## Appendix: Thermal excitation and the Swain–Schaad exponents

**Premises.** An atom of mass $m_i$ jumps between interstitial sites of a rigid host, over an isotope-independent barrier $V$. We use harmonic transition-state theory with quantized stable modes, without tunnelling or recrossing. For H, the site has three modes of frequency $\omega$ and the saddle two stable modes of frequency $\omega^\ddagger$. For isotope $i$, both are multiplied by $x_i=(m_\mathrm{H}/m_i)^{1/2}$. With $u=\hbar\omega/k_\mathrm{B}T$ and $v=\hbar\omega^\ddagger/k_\mathrm{B}T$, the jump rate is

$$k_i=\frac{k_\mathrm{B}T}{h}\,\frac{[2\sinh(x_iu/2)]^3}{[2\sinh(x_iv/2)]^2}\,e^{-V/k_\mathrm{B}T}.$$

For uncorrelated jumps, ratios of diffusion coefficients equal ratios of these rates.

**Where the assumption enters.** Since $2\sinh(y/2)=e^{y/2}(1-e^{-y})$,

$$\ln k_i=C+ax_i+g(x_i),\qquad a=\tfrac12(3u-2v),$$

$$g(x)=3\ln(1-e^{-xu})-2\ln(1-e^{-xv}),$$

with $C$ independent of isotope. The term $ax_i$ comes from zero-point energy, and $g$ from excited vibrational levels. The assumption examined here is that every stable mode stays in its ground state, so that $g$ is dropped. For $a\neq0$, force constants and temperature then cancel:

$$S\equiv\frac{\ln(k_\mathrm{H}/k_\mathrm{T})}{\ln(k_\mathrm{H}/k_\mathrm{D})}=\frac{1-x_\mathrm{T}}{1-x_\mathrm{D}}\equiv S_0.$$

Masses of 1.007825, 2.014102 and 3.016049 amu for H, D and T give $S_0$ = 1.44. The second exponent, $S'\equiv\ln(k_\mathrm{H}/k_\mathrm{T})/\ln(k_\mathrm{D}/k_\mathrm{T})=S/(S-1)$, becomes 3.26.

**First correction.** Keep $g$ and define $\delta_i=g(1)-g(x_i)$. Then $\ln(k_\mathrm{H}/k_i)=a(1-x_i)+\delta_i$, and

$$S-S_0=\frac{\delta_\mathrm{T}-S_0\delta_\mathrm{D}}{a(1-x_\mathrm{D})+\delta_\mathrm{D}}.\tag{1}$$

Suppose that $e^{-x_\mathrm{T}u}\ll1$, $e^{-x_\mathrm{T}v}\ll1$ and $|\delta_\mathrm{D}|\ll|a|(1-x_\mathrm{D})$. To first order in the Boltzmann factors, $g=-3e^{-xu}+2e^{-xv}$ and $\delta_\mathrm{D}$ drops out of the denominator, leaving

$$S-S_0\simeq\frac{3B(u)-2B(v)}{a(1-x_\mathrm{D})},\tag{2}$$

$$B(y)=e^{-x_\mathrm{T}y}-S_0e^{-x_\mathrm{D}y}+(S_0-1)e^{-y}.$$

Because $x_\mathrm{D}$ is the mean of $x_\mathrm{T}$ and 1 with weights $1/S_0$ and $1-1/S_0$, convexity of the exponential makes $B(y)$ positive for $y>0$. For $\omega^\ddagger>\omega$, $B(u)$ dominates as $T\to0$. In that limit the correction has the sign of $a$ and vanishes as $Te^{-x_\mathrm{T}u}$.

**Size in a model of copper.** For diffusion in a copper line, take assumed quanta $\hbar\omega$ = 100 meV and $\hbar\omega^\ddagger$ = 200 meV; the following numbers are the model's, not the material's. Here $ak_\mathrm{B}T$ = −50 meV, so zero-point energy favours the heavier isotope.

| $T$ (K) | $k_\mathrm{H}/k_\mathrm{D}$ | $S-S_0$, Eq. (2) | $S-S_0$, Eq. (1) | $S$ | $S'$ |
|---|---|---|---|---|---|
| 150 | 0.326 | −0.0145 | −0.0148 | 1.43 | 3.34 |
| 200 | 0.445 | −0.0422 | −0.0459 | 1.40 | 3.52 |
| 300 | 0.647 | −0.100 | −0.151 | 1.29 | 4.44 |

The rate ratio and both exponents in the table retain the full $g$. Equation (2) is within a tenth of Eq. (1) at the two lower temperatures. At 300 K, where $|\delta_\mathrm{D}|$ is 0.23 times $|a|(1-x_\mathrm{D})$, it gives 66% of the shift. There, thermal excitation lowers $S$ by 11% and raises $S'$ by 36%.

As $T\to\infty$, the rate formula gives $k_i/k_\mathrm{H}\to x_i$, which favours the lighter isotope. With $a<0$, each logarithmic rate ratio therefore changes sign at some temperature. In the model, $k_\mathrm{D}=k_\mathrm{T}$ at 422 K, where $S'$ diverges, and $k_\mathrm{H}=k_\mathrm{D}$ at 557 K, where $S$ diverges. Since the model contains no tunnelling, a departure from the Swain–Schaad values does not by itself establish tunnelling.

Temperature is varied in the figure, which shows the shift $S-S_0$ from Eqs. (1) and (2) at fixed $\hbar\omega$ = 100 meV and $\hbar\omega^\ddagger$ = 200 meV. Both curves approach zero on cooling and agree to within a tenth up to 200 K. At higher temperatures the first-order result levels off, while the full shift keeps growing in magnitude and brings $S$ down to 1 at 422 K, where $k_\mathrm{D}=k_\mathrm{T}$.

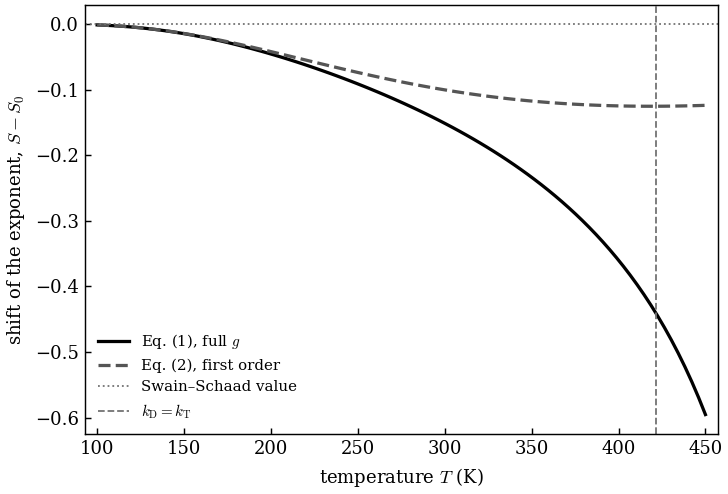

